**Where $2\sqrt3$ comes from.** Take a phosphorus-doped silicon source on a $[110]$ fin on a $(001)$ wafer, bounded by the four $\{111\}$ facets parallel to the fin. Measure $u$ along $[1\bar10]$ and $z$ along $[001]$ from its centre. The facet normals are $(\pm\sqrt2,\pm1)/\sqrt3$, so a diamond of width $w$ has the outline $\sqrt2|u|+|z|=w/\sqrt2$. Each facet has slope $\pm\sqrt2$ and is $\sqrt3$ times as long as its horizontal projection; the four projections total $2w$. A flat contact on merged epitaxy offers one pitch $p$ per fin. At equal contact length $L$ along the fin, end faces excluded, full wrapping gains

$$G_0=\frac{2\sqrt3\,w}{p},\qquad w<p.$$

**What the neck removes.** Let the neck and any bare facet beside it occupy a central width $b\le w$ of the underside. The gain becomes

$$G=\frac{\sqrt3\,(2w-b)}{p}.$$

Contacting just the upper two facets gives the gain $1/x$, where $x=p/(\sqrt3\,w)$.

**From area to resistance.** Assume that metal and silicon are each equipotential along the interface, that all faces share one contact resistivity $\rho_c$, and that all geometries share one series resistance $R_0$. With $K=\rho_c/(pL)$, the flat, upper-facet and wrapped contacts have, per fin,

$$R_1=R_0+K,\qquad R_2=R_0+Kx,\qquad R_3=R_0+K/G.$$

**The data.** These rounded readings are made for the exercise: $R_1$ = 644 Ω, $R_2$ = 500 Ω and $R_3$ = 353 Ω, each with standard error 2 Ω, and $w$ = 22.0 nm with standard error 0.2 nm. The errors are independent; $p$ = 27 nm and $L$ = 15 nm are taken as error-free. Find $\rho_c$, $R_0$, $G$ and $b$.

**Subtract before dividing.** Differences eliminate $R_0$, and their ratio eliminates $K$:

$$r=\frac{R_1-R_3}{R_1-R_2}=\frac{1-1/G}{1-x}.$$

Hence

$$K=\frac{R_1-R_2}{1-x},\qquad \rho_c=KpL,\qquad R_0=R_1-K,$$

$$G=\frac1{1-(1-x)r},\qquad b=2w-\frac{pG}{\sqrt3}.$$

Here $x$ = 0.709, $r$ = 2.02 and $K$ = 494 Ω.

**How errors carry through.** To first order, $\delta x=-x\,\delta w/w$ and

$$\delta r=\frac{(1-r)\,\delta R_1+r\,\delta R_2-\delta R_3}{R_1-R_2}.$$

Define $\eta=(1-x)\,\delta r=[(1-r)\,\delta R_1+r\,\delta R_2-\delta R_3]/K$. Differentiating the solution gives

$$\frac{\delta\rho_c}{\rho_c}=\frac{\delta R_1-\delta R_2}{R_1-R_2}-\frac{x}{1-x}\frac{\delta w}{w},$$

$$\delta R_0=\frac{\delta R_2-x\,\delta R_1+Kx\,\delta w/w}{1-x},$$

$$\delta G=G^2\left(\eta+rx\,\frac{\delta w}{w}\right),$$

$$\delta b=-\frac{pG^2}{\sqrt3}\,\eta+(2-rx^2G^2)\,\delta w.$$

The width enters $b$ both directly and through $G$, so these two contributions are combined before squaring. Adding the four independent readings' contributions in quadrature yields the model's parameters:

| Parameter | Value | Standard error |
|---|---|---|
| $\rho_c$ | 2.00 × 10⁻⁹ Ω cm² | 3.0 % |
| $R_0$ | 150 Ω | 14 Ω |
| $G$ | 2.43 | 0.10 |
| $b$ | 6.1 nm | 1.2 nm |

**Three ratios to keep apart.** The neckless gain $G_0$ = 2.82 exceeds the inferred $G$, and $b$ lies more than four standard errors above zero. The resistance ratio $R_1/R_3$ = 1.82 falls below $G$, because $GR_3-R_1=(G-1)R_0>0$.

**A width to avoid.** At $w=p/\sqrt3$ = 15.6 nm, the upper facets have the same area as the flat contact. Then $x=1$ and $R_1=R_2$, leaving two equations for three unknowns. At fixed reading errors, the error of $\rho_c$ diverges as $1/|1-x|$ on approaching this width.

How far from this width must the diamond be for $\rho_c$ to be well determined? The plot shows the first-order relative standard error of $\rho_c$ against $w$, together with its parts from the resistance readings and from the width reading, at fixed $K$ = 494 Ω, $p$ = 27 nm and reading errors of 2 Ω and 0.2 nm. Both parts diverge at $w=p/\sqrt3$; at the exercise's $w$ = 22.0 nm they are comparable, and the total has fallen to 3.0 %.

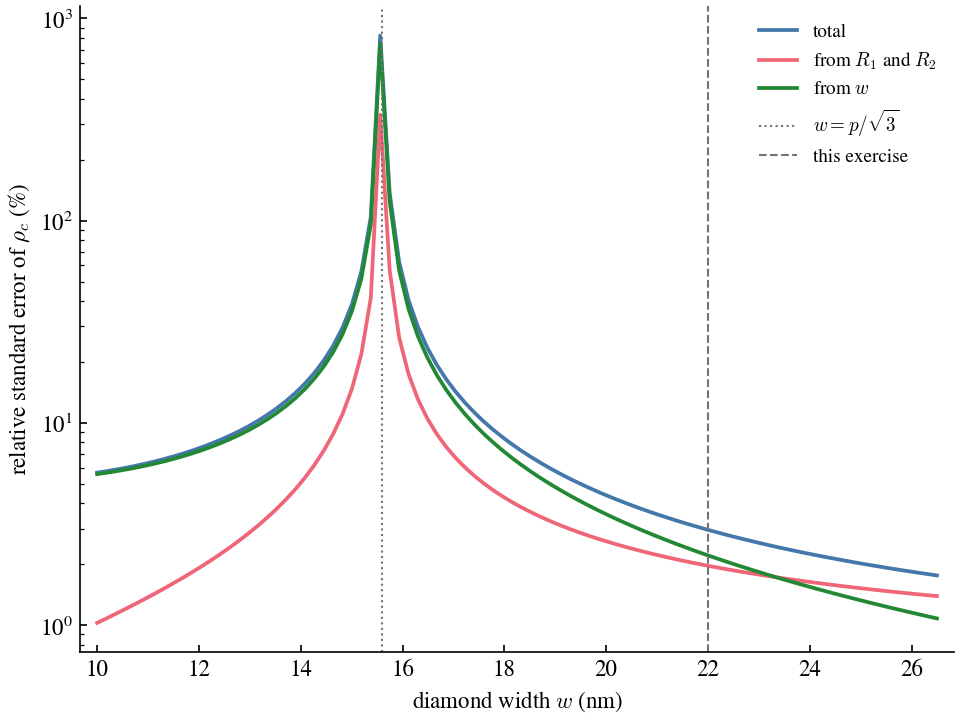

